# Saturation of transient reflectance with melt thickness

## Premises and conventions

- Layers along $z$: ambient (0) for $z<0$, liquid (1) for $0<z<d$, solid (2) for $z>d$. Interfaces are plane and sharp, each layer is uniform, and the solid is treated as a half-space.
- The probe is a monochromatic plane wave at normal incidence, with vacuum wavelength $\lambda$ and $k_0=2\pi/\lambda$.
- Fields vary as $e^{-i\omega t}$. An absorbing medium then has index $N=n+ik$ with $k\ge 0$.
- $N_0=1$, $N_1=n_1+ik_1$ with $n_1,k_1>0$, and $N_2=n_2+ik_2$ with $n_2>0$, $k_2\ge 0$. Also $N_1\neq N_2$. All media are linear, isotropic and non-magnetic.
- During the transient, $N_1$ and $N_2$ stay constant and $d(t)$ varies slowly enough for the static solution to hold at each instant.

Define

$$r_{01}=\frac{1-N_1}{1+N_1},\qquad r_{12}=\frac{N_1-N_2}{N_1+N_2},\qquad \beta=\frac{2\pi (n_1+ik_1)d}{\lambda}.$$

**Claim.** With $R=|r|^2$ and $R_\infty=|r_{01}|^2$, there is a constant $C$, independent of $d$, such that

$$|R(d)-R_\infty|\le C\,e^{-4\pi k_1 d/\lambda}\quad\text{for all } d\ge 0,$$

and no faster exponential can replace the one on the right.

## Step 1: reflection amplitude of the film

Take unit incident amplitude. The electric field is

$$E=\begin{cases}e^{ik_0z}+r\,e^{-ik_0z}, & z<0\\ a\,e^{iN_1k_0z}+b\,e^{-iN_1k_0z}, & 0<z<d\\ t\,e^{iN_2k_0(z-d)}, & z>d.\end{cases}$$

The solid carries no returning wave because it is a half-space. Tangential $E$ and $H$ are continuous. Faraday's law gives $\partial_zE=i\omega\mu_0H$, so $E$ and $\partial_zE$ are continuous.

At $z=d$:

$$a e^{i\beta}+b e^{-i\beta}=t,\qquad N_1\left(a e^{i\beta}-b e^{-i\beta}\right)=N_2t.$$

Eliminate $t$:

$$(N_1-N_2)\,a e^{i\beta}=(N_1+N_2)\,b e^{-i\beta}\;\Rightarrow\; b=aX,\quad X=r_{12}e^{2i\beta}.$$

At $z=0$:

$$1+r=a+b,\qquad 1-r=N_1(a-b).$$

The sum and the difference of these two equations are

$$2=a\left[(1+N_1)+(1-N_1)X\right],\qquad 2r=a\left[(1-N_1)+(1+N_1)X\right].$$

The first shows that $a$ and its bracket are non-zero. Divide the second by the first, then divide numerator and denominator by $1+N_1$:

$$r=\frac{r_{01}+r_{12}e^{2i\beta}}{1+r_{01}r_{12}e^{2i\beta}}.\tag{1}$$

Check at $d=0$: equation (1) reduces to $(r_{01}+r_{12})/(1+r_{01}r_{12})=(1-N_2)/(1+N_2)$, the amplitude of the bare solid.

## Step 2: size of the returning wave

Since $2i\beta=4\pi i n_1d/\lambda-4\pi k_1d/\lambda$,

$$e^{2i\beta}=q\,e^{i\varphi},\qquad q=e^{-\alpha d},\quad \alpha=\frac{4\pi k_1}{\lambda},\quad \varphi=\frac{4\pi n_1d}{\lambda}.$$

The same $q$ has two meanings:

- it is the *amplitude* factor for a round trip through the film, a path $2d$;
- it is the *intensity* factor for a single pass, because a travelling wave in the liquid has $|e^{iN_1k_0z}|^2=e^{-\alpha z}$.

As $d\to\infty$, $q\to0$ and $r\to r_{01}$. Hence $R_\infty=|r_{01}|^2$ is the reflectance of bulk liquid.

## Step 3: both interface coefficients are below one in modulus

For any two indices,

$$|N_1+N_2|^2-|N_1-N_2|^2=4\,\mathrm{Re}(N_1N_2^*)=4(n_1n_2+k_1k_2)>0.$$

So $|r_{12}|<1$. The same identity with the pair $(1,N_1)$ gives the difference $4n_1>0$, so $|r_{01}|<1$. Therefore

$$\rho=|r_{01}r_{12}|<1.$$

Since $q\le1$, the denominator in (1) satisfies

$$|1+r_{01}X|\ge 1-\rho q\ge1-\rho>0.$$

## Step 4: exact departure of the amplitude

Subtract $r_{01}$ from (1):

$$\Delta=r-r_{01}=\frac{r_{01}+X-r_{01}-r_{01}^2X}{1+r_{01}X}=\frac{(1-r_{01}^2)\,X}{1+r_{01}X}.\tag{2}$$

The prefactor is $1-r_{01}^2=4N_1/(1+N_1)^2$. It is the product of the amplitude transmission into the liquid, $2/(1+N_1)$, and back out, $2N_1/(1+N_1)$.

Set $A=|r_{12}|\,|1-r_{01}^2|$. With $|X|=|r_{12}|q$ and the lower bound on the denominator,

$$|\Delta|\le D(q)=\frac{Aq}{1-\rho q}.\tag{3}$$

## Step 5: bound on the reflectance

Expand the square:

$$R-R_\infty=|r_{01}+\Delta|^2-|r_{01}|^2=2\,\mathrm{Re}(r_{01}^*\Delta)+|\Delta|^2.\tag{4}$$

The first term is the interference between the front-surface wave and the waves returned from the buried interface. It is of first order in $q$. The second is the intensity of the returned waves alone, of second order in $q$. From (3),

$$|R-R_\infty|\le B(q)=2|r_{01}|D(q)+D(q)^2.\tag{5}$$

Now use $q\le1$ twice: $1-\rho q\ge1-\rho$, and $q^2\le q$. This gives

$$\boxed{|R-R_\infty|\le C\,e^{-4\pi k_1d/\lambda},\qquad C=\frac{2|r_{01}|A}{1-\rho}+\frac{A^2}{(1-\rho)^2}.}\tag{6}$$

This proves the first part of the claim.

## Step 6: the exponent cannot be improved

Separate the first-order part of (2):

$$\Delta=(1-r_{01}^2)X-\frac{(1-r_{01}^2)\,r_{01}X^2}{1+r_{01}X}.$$

Insert this in (4), with $K=r_{01}^*r_{12}(1-r_{01}^2)$:

$$R-R_\infty=2q\,\mathrm{Re}(Ke^{i\varphi})+S,\qquad |S|\le Hq^2,\tag{7}$$

$$H=\frac{2|r_{01}|\rho A}{1-\rho}+\frac{A^2}{(1-\rho)^2}.$$

The first part of $H$ bounds the second-order piece of the interference term. The second part bounds $|\Delta|^2$ through (3).

$K$ is non-zero: $k_1>0$ gives $N_1\neq1$ and so $r_{01}\neq0$; $N_1\neq N_2$ gives $r_{12}\neq0$; and $4N_1/(1+N_1)^2\neq0$.

Because $n_1>0$, $\varphi$ grows without limit as $d$ grows. There are thus arbitrarily large thicknesses at which $\varphi+\arg K$ is a multiple of $2\pi$. At these,

$$R-R_\infty\ge2|K|q-Hq^2.$$

Suppose a bound $C'e^{-\gamma d}$ with $\gamma>\alpha$ held for all $d$. Division by $q$ would give

$$2|K|-Hq\le C'e^{-(\gamma-\alpha)d}$$

at these thicknesses. As $d\to\infty$ along them, the left side tends to $2|K|>0$ and the right side to zero, a contradiction. In particular, the round-trip *intensity* factor $e^{-8\pi k_1d/\lambda}$ gives no valid bound.

## Step 7: saturation thickness

Choose a tolerance $\varepsilon>0$ on the reflectance and ask for a thickness beyond which $|R-R_\infty|\le\varepsilon$ is guaranteed. Complete the square in (5):

$$B(q)=\left(|r_{01}|+D(q)\right)^2-R_\infty.$$

Setting $B=\varepsilon$ gives

$$D(q)=\eta,\qquad \eta=\sqrt{R_\infty+\varepsilon}-\sqrt{R_\infty}.$$

Solve $Aq/(1-\rho q)=\eta$ for $q$:

$$q_s=\frac{\eta}{A+\rho\eta}.$$

$D$ has the derivative $A/(1-\rho q)^2>0$, so $B$ rises with $q$ and falls with $d$. The guarantee therefore holds for every $d\ge d_s$, with

$$d_s=\frac{\lambda}{4\pi k_1}\ln\left(\rho+\frac{A}{\eta}\right),\tag{8}$$

provided the logarithm is positive. If it is not, then $B(1)\le\varepsilon$ and the guarantee covers all $d\ge0$.

Two consequences:

- Any two films thicker than $d_s$ differ in reflectance by at most $2\varepsilon$, by the triangle inequality. A reading that cannot resolve $2\varepsilon$ cannot rank their thicknesses.
- The condition $d\ge d_s$ is sufficient. It is not shown to be necessary, since the interference term in (7) can vanish at a smaller thickness.

For a melt front that starts at the surface at $t=0$ and advances at constant speed $v$, $d=vt$. Equation (6) becomes

$$|R(t)-R_\infty|\le Ce^{-\alpha vt},$$

and the guaranteed saturation time is $t_s=d_s/v$.

## Numerical illustration: liquid silicon on amorphous silicon

The probe wavelength is 488 nm. The optical constants are assumed parameters of a model system:

- liquid film: assumed $n_1=$ 2.5, $k_1=$ 4.5;
- amorphous solid: assumed $n_2=$ 4.5, $k_2=$ 1.0.

The results below belong to this model.

**Interface quantities.** $|r_{01}|=$ 0.832, $|r_{12}|=$ 0.453, $\rho=$ 0.377, $A=$ 0.287. The bulk-liquid reflectance is $R_\infty=$ 0.692, and the bare solid has $R(0)=$ 0.424.

**Decay.** The length $1/\alpha=\lambda/(4\pi k_1)$ is 8.63 nm, and the constant in (6) is $C=$ 0.978.

**Film reflectance.** Equation (1) gives $R$; equations (5) and (6) give the two bounds.

| $d$ (nm) | $q$ | $R$ | $R-R_\infty$ | $B(q)$ | $Cq$ |
|---|---|---|---|---|---|
| 10 | 0.314 | 0.630 | −0.0621 | 0.180 | 0.307 |
| 20 | 0.0985 | 0.695 | 0.00296 | 0.0497 | 0.0963 |
| 40 | 0.00970 | 0.697 | 0.00450 | 0.00466 | 0.00949 |

The reflectance lies below the bulk value at 10 nm and above it at 40 nm, so the approach is not monotonic. At 40 nm the departure exceeds $Cq^2=$ 9.21 × 10⁻⁵: the same constant with the doubled exponent would fail.

**Saturation.** For a tolerance $\varepsilon=$ 0.01, $\eta=$ 0.00599 and equation (8) gives

$d_s=$ 33.5 nm.

At this thickness equation (1) gives $|R-R_\infty|=$ 0.00778, inside the tolerance. The film of 20 nm is thinner than $d_s$ and also lies inside the tolerance, so a reading within $\varepsilon$ of $R_\infty$ does not prove $d\ge d_s$.

The film thickness $d$ is varied in the plot of $|R-R_\infty|$, its bounds $B(q)$ and $Cq$, and the doubled-exponent curve $Cq^2$, with $\lambda=$ 488 nm, $N_1=$ 2.5 + 4.5$i$ and $N_2=$ 4.5 + 1.0$i$ held fixed. The departure stays below both bounds and dips sharply where $R$ crosses $R_\infty$, but in thicker films it rises above $Cq^2$. The bound $B(q)$ meets the tolerance $\varepsilon=$ 0.01 at $d_s$, while the departure itself first falls below that tolerance in a thinner film.

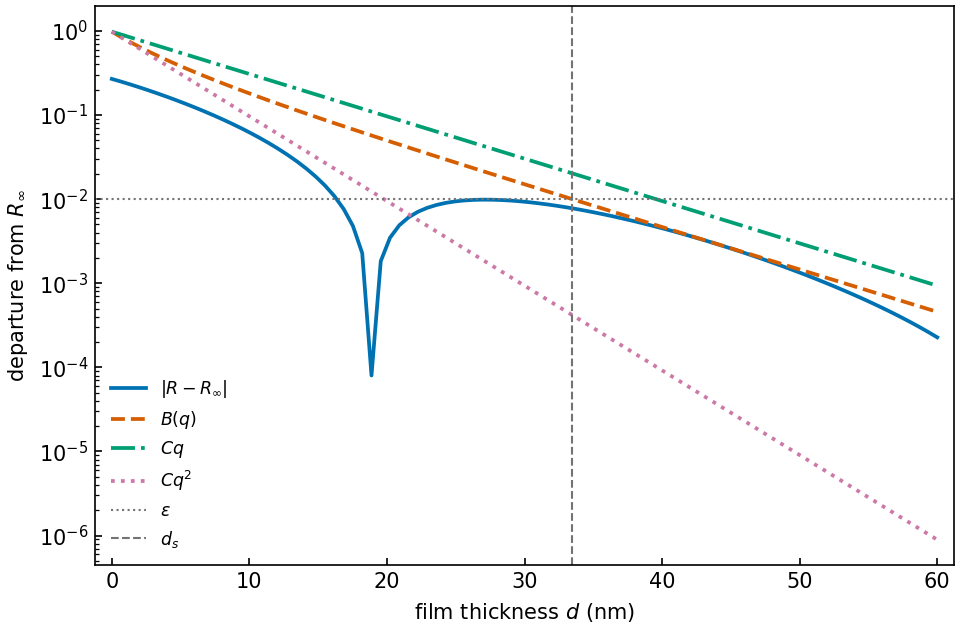

With an assumed melt-front speed of 10 m/s, saturation to this tolerance is guaranteed from $t_s=$ 3.35 ns after the start of melting, for as long as the front keeps advancing into the amorphous solid.